# Rectangle-partition bound for parallel control of a crossbar

## Premises and conventions

I consider an array with $m$ rows and $n$ columns of control lines and one spin qubit at each crossing $(i,j)$. I want to apply a fixed single-qubit gate $G$ at a prescribed set of sites. The pattern matrix $M$ records the request:

$$
M_{ij}=\begin{cases}1 & \text{if } G \text{ is to be applied at } (i,j),\\ 0 & \text{if the qubit at } (i,j) \text{ is to be left alone.}\end{cases}
$$

My premises are these.

1. In step $k$ I choose a set of rows $R_k$ and a set of columns $C_k$. The step applies $G$ once at every site of $R_k\times C_k$ and acts as the identity at every other site.
2. The steps follow one another without overlap in time, and $G$ is the same at all sites.
3. "Applied once" is meant literally: over the whole schedule, a site with $M_{ij}=1$ receives $G$ exactly one time, and a site with $M_{ij}=0$ never receives it.

The third premise counts applications. A weaker demand, which fixes the net unitary and not the count, is treated separately below.

I write $K$ for the number of steps in a schedule and $K_*(M)$ for the smallest $K$ that realises $M$. Rank means rank over the real numbers. Vectors are columns, and $\mathbf 1$ is the vector of ones with the length that the context requires.

## From a schedule to a sum of matrices

Let $u_k$ be the 0-1 vector of length $m$ that marks the rows in $R_k$, and let $v_k$ be the 0-1 vector of length $n$ that marks the columns in $C_k$. The product $(u_k)_i(v_k)_j$ equals 1 when both lines are selected and 0 otherwise. So the matrix $u_kv_k^{T}$ marks exactly the sites on which step $k$ acts.

The number of times that site $(i,j)$ receives the gate is therefore the entry $N_{ij}$ of

$$
N=\sum_{k=1}^{K}u_kv_k^{T}.
$$

Premise 3 says $N=M$. Since every term is nonnegative and no entry of $M$ exceeds 1, no site can lie in two of the rectangles $R_k\times C_k$. A valid schedule is thus a partition of the ones of $M$ into rectangles. The rows and columns of a rectangle need not be adjacent.

## The rank bound

Column $j$ of $N$ is

$$
\sum_{k=1}^{K}(v_k)_j\,u_k ,
$$

a linear combination of $u_1,\dots,u_K$. All columns of $N$ lie in the span of these $K$ vectors, and the dimension of that span is at most $K$. Hence

$$
\operatorname{rank}N\le K .
$$

With $N=M$ this holds for every valid schedule, including the shortest one:

$$
\boxed{K_*(M)\ \ge\ \operatorname{rank}M}
$$

If each step lasts a time $\tau$, the total duration is at least $\tau\operatorname{rank}M$.

## A schedule that gives an upper bound

I now need schedules to compare with the bound. Let $r_1^T,\dots,r_d^T$ be the distinct nonzero rows of $M$. For each $k$ I select all rows of the array whose pattern equals $r_k^T$, together with the columns marked by $r_k$. Each nonzero row of $M$ is served in exactly one step, and that step gives it the requested pattern. So

$$
\operatorname{rank}M\le K_*(M)\le d .
$$

The same construction applied to $M^T$ gives an upper bound by the number of distinct nonzero columns. Whenever the distinct nonzero rows are linearly independent, $d=\operatorname{rank}M$ and the row schedule is optimal.

## The diagonal pattern

For $m=n$ and a request at all $n$ diagonal sites, $M$ is the identity matrix. Its rows are $n$ distinct, linearly independent vectors. The two bounds coincide:

$$
K_*(\mathbb 1_n)=n .
$$

The optimal schedule addresses the diagonal sites one after another. Permuting rows and columns leaves the rank and the number of distinct rows unchanged, so any pattern with exactly one site in each row and each column also needs $n$ steps.

## The bound need not be attained

I check whether rank alone settles the number of steps. Take

$$
A=\begin{pmatrix}1&1&0&0\\0&1&1&0\\0&0&1&1\\1&0&0&1\end{pmatrix}.
$$

The first row minus the second plus the third equals $(1,0,0,1)$, which is the fourth row. The upper left $3\times3$ block is triangular with ones on its diagonal, so its determinant is 1. Therefore $\operatorname{rank}A=3$.

Any two different rows of $A$ share at most one column with a one. A rectangle of ones in $A$ thus cannot have two rows and two columns at once. It lies in a single row or a single column, each of which holds two ones, so it covers at most two sites. There are eight ones to cover, which takes at least four steps. The four distinct rows give a schedule with four. So $K_*(A)=4$ while $\operatorname{rank}A=3$: the rank is a lower bound, and equality has to be shown pattern by pattern.

## If I fix the net unitary and not the count

Suppose I relax premise 3 and allow repeated applications, provided that the final operation is right up to an overall phase. The qubit at $(i,j)$ experiences $G^{N_{ij}}$, and the target is $G^{M_{ij}}$. Two tensor products of unitaries agree up to a phase precisely when their factors agree up to phases. The condition at each site is therefore

$$
G^{\,N_{ij}-M_{ij}}\propto\mathbb 1 .
$$

The integers $q$ with $G^q\propto\mathbb 1$ are closed under addition and subtraction, so they are the multiples of one integer $p\ge0$. I assume that $G$ is not itself a multiple of the identity, which excludes $p=1$. The case $p=0$ means that no nonzero power of $G$ is a pure phase. The relaxed condition reads

$$
N=M+pL,\qquad L \text{ a matrix of integers.}
$$

A determinant is a polynomial in the matrix entries with integer coefficients. Each $r\times r$ minor of $N$ thus differs from the corresponding minor of $M$ by a multiple of $p$. If $M$ has an $r\times r$ minor that is not a multiple of $p$, the corresponding minor of $N$ cannot vanish. Then $\operatorname{rank}N\ge r$, and since $\operatorname{rank}N\le K$ still holds,

$$
K\ge r .
$$

For $p=0$ the condition on the minor is that it be nonzero, and the real-rank bound returns.

**Diagonal request.** The full determinant of $\mathbb 1_n$ is 1, which is not a multiple of any permitted $p$. The diagonal pattern needs $n$ steps even under the relaxed condition.

**A request for which the relaxation helps.** Let $G=\sigma_x$, so that $G^2=\mathbb 1$ and $p=2$. I request all off-diagonal sites of a $3\times3$ array:

$$
B=\begin{pmatrix}0&1&1\\1&0&1\\1&1&0\end{pmatrix},\qquad \det B=2 .
$$

With literal counting, the rank is 3 and there are three distinct rows, so $K_*(B)=3$. Under the relaxed condition I can use the two rectangles $\{1,3\}\times\{2,3\}$ and $\{2,3\}\times\{1,3\}$. Their sum is

$$
N=\begin{pmatrix}0&1&1\\1&0&1\\1&1&2\end{pmatrix}.
$$

Site $(3,3)$ is flipped twice and returns to its initial state, so the net operation is the requested one after two steps. The real-rank bound therefore belongs to the literal count of premise 3. For net unitaries I use the minor criterion.

## One site missing from a uniform request

Now I request $G$ everywhere except at one site $(a,b)$, with $m,n\ge2$. The qubit at $(a,b)$ is present and must stay idle. With $e_a$ and $e_b$ the unit vectors of the excluded row and column,

$$
M=\mathbf 1\mathbf 1^T-e_ae_b^T .
$$

**Lower bound.** I pick another row $i\ne a$ and another column $j\ne b$. The corresponding minor is

$$
\det\begin{pmatrix}M_{ab}&M_{aj}\\M_{ib}&M_{ij}\end{pmatrix}
=\det\begin{pmatrix}0&1\\1&1\end{pmatrix}=-1 .
$$

It is nonzero, so $\operatorname{rank}M\ge2$. It is also not a multiple of any permitted $p$, so two steps are necessary under the relaxed condition too.

**Schedule.** The matrix has two distinct nonzero rows, $\mathbf 1^T$ and $(\mathbf 1-e_b)^T$. The row construction gives

$$
M=(\mathbf 1-e_a)\mathbf 1^T+e_a(\mathbf 1-e_b)^T .
$$

Expanding the right side, the two terms $\mp e_a\mathbf 1^T$ cancel and the definition of $M$ remains. In the first step I select every row except $a$ and all columns. In the second I select row $a$ and every column except $b$. Hence

$$
\boxed{K_*(M)=\operatorname{rank}M=2}
$$

for every array size with $m,n\ge2$.

The number of columns $n$ is varied in the plot, with $m=n$ throughout, and the vertical axis gives the number of steps under literal counting. With one idle site the optimal schedule stays at two steps, while addressing the $n^2-1$ requested sites singly takes a number of steps that grows almost as the square of $n$. The diagonal request has far fewer sites in a large array, yet its optimal schedule lengthens in proportion to $n$.

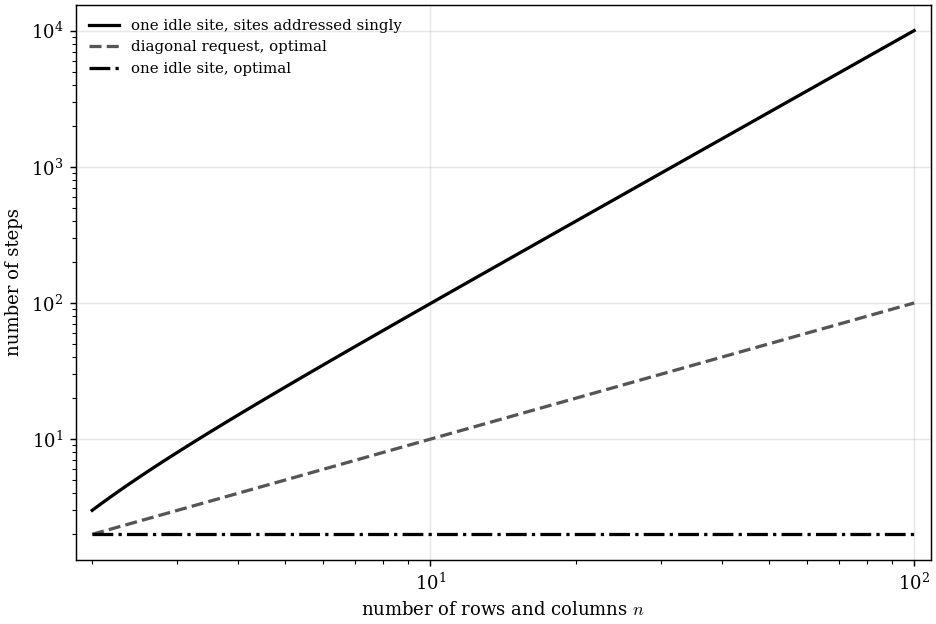

**An empty crossing is a different request.** If there is no qubit at $(a,b)$, the count $x=N_{ab}$ is unconstrained. The minor becomes

$$
\det\begin{pmatrix}x&1\\1&1\end{pmatrix}=x-1 ,
$$

which vanishes for $x=1$. Selecting all rows and all columns then serves every existing qubit in one step. I must therefore decide whether the missing site is an idle qubit or an empty crossing before I write down $M$.

**A spectral check of the rank.** If $MM^Ty=0$, then $y^TMM^Ty=|M^Ty|^2=0$, so $M^Ty=0$. The converse is immediate, and $MM^T$ has the same rank as $M$. For the idle-site pattern it has two nonzero eigenvalues $\lambda_\pm$. Their sum is the trace, which is the number of ones in $M$:

$$
\lambda_++\lambda_-=mn-1 .
$$

Their product is the sum of the principal $2\times2$ minors of $MM^T$. By the Cauchy–Binet formula this equals the sum of the squares of all $2\times2$ minors of $M$. A minor that avoids $(a,b)$ has four equal entries and vanishes. A minor that contains $(a,b)$ equals $\pm1$, and there are $(m-1)(n-1)$ of these. So

$$
\lambda_+\lambda_-=(m-1)(n-1),
$$

$$
\lambda_\pm=\frac{mn-1\pm\sqrt{(mn-1)^2-4(m-1)(n-1)}}{2}.
$$

## Numerical illustration: a Si/SiGe array with one idle dot

I take a model Si/SiGe crossbar with $m=$ 12 rows and $n=$ 16 columns and one electron spin per dot. The dot in row 5, column 9 is to stay idle, and all others are to receive a quarter turn about the $x$ axis,

$$
G=\frac{1}{\sqrt2}\begin{pmatrix}1&-i\\-i&1\end{pmatrix}.
$$

Here $G^2=-i\sigma_x$ is not a phase and $G^4=-\mathbb 1$ is, so $p=4$. I assume a step duration $\tau=$ 100 ns.

The request contains $mn-1=$ 191 gates. The optimal schedule distributes them as follows.

| Step | Rows selected | Columns selected | Gates applied |
|---|---|---|---|
| 1 | all except row 5 | all | 176 |
| 2 | row 5 | all except column 9 | 15 |

The eigenvalue formula gives $\lambda_+=$ 190.13 and $\lambda_-=$ 0.868. Direct diagonalisation of $MM^T$ returns the same pair, with the other 10 eigenvalues zero to rounding. The rank is 2, as derived.

The total duration is

$$
T=2\tau ,
$$

which is 200 ns. Addressing the same dots one at a time would take $(mn-1)\tau=$ 1.91 × 10⁴ ns. Under the stated premises no schedule of rectangular steps is shorter than $2\tau$ while the excluded dot holds a qubit. If that crossing is empty, one step of 100 ns suffices.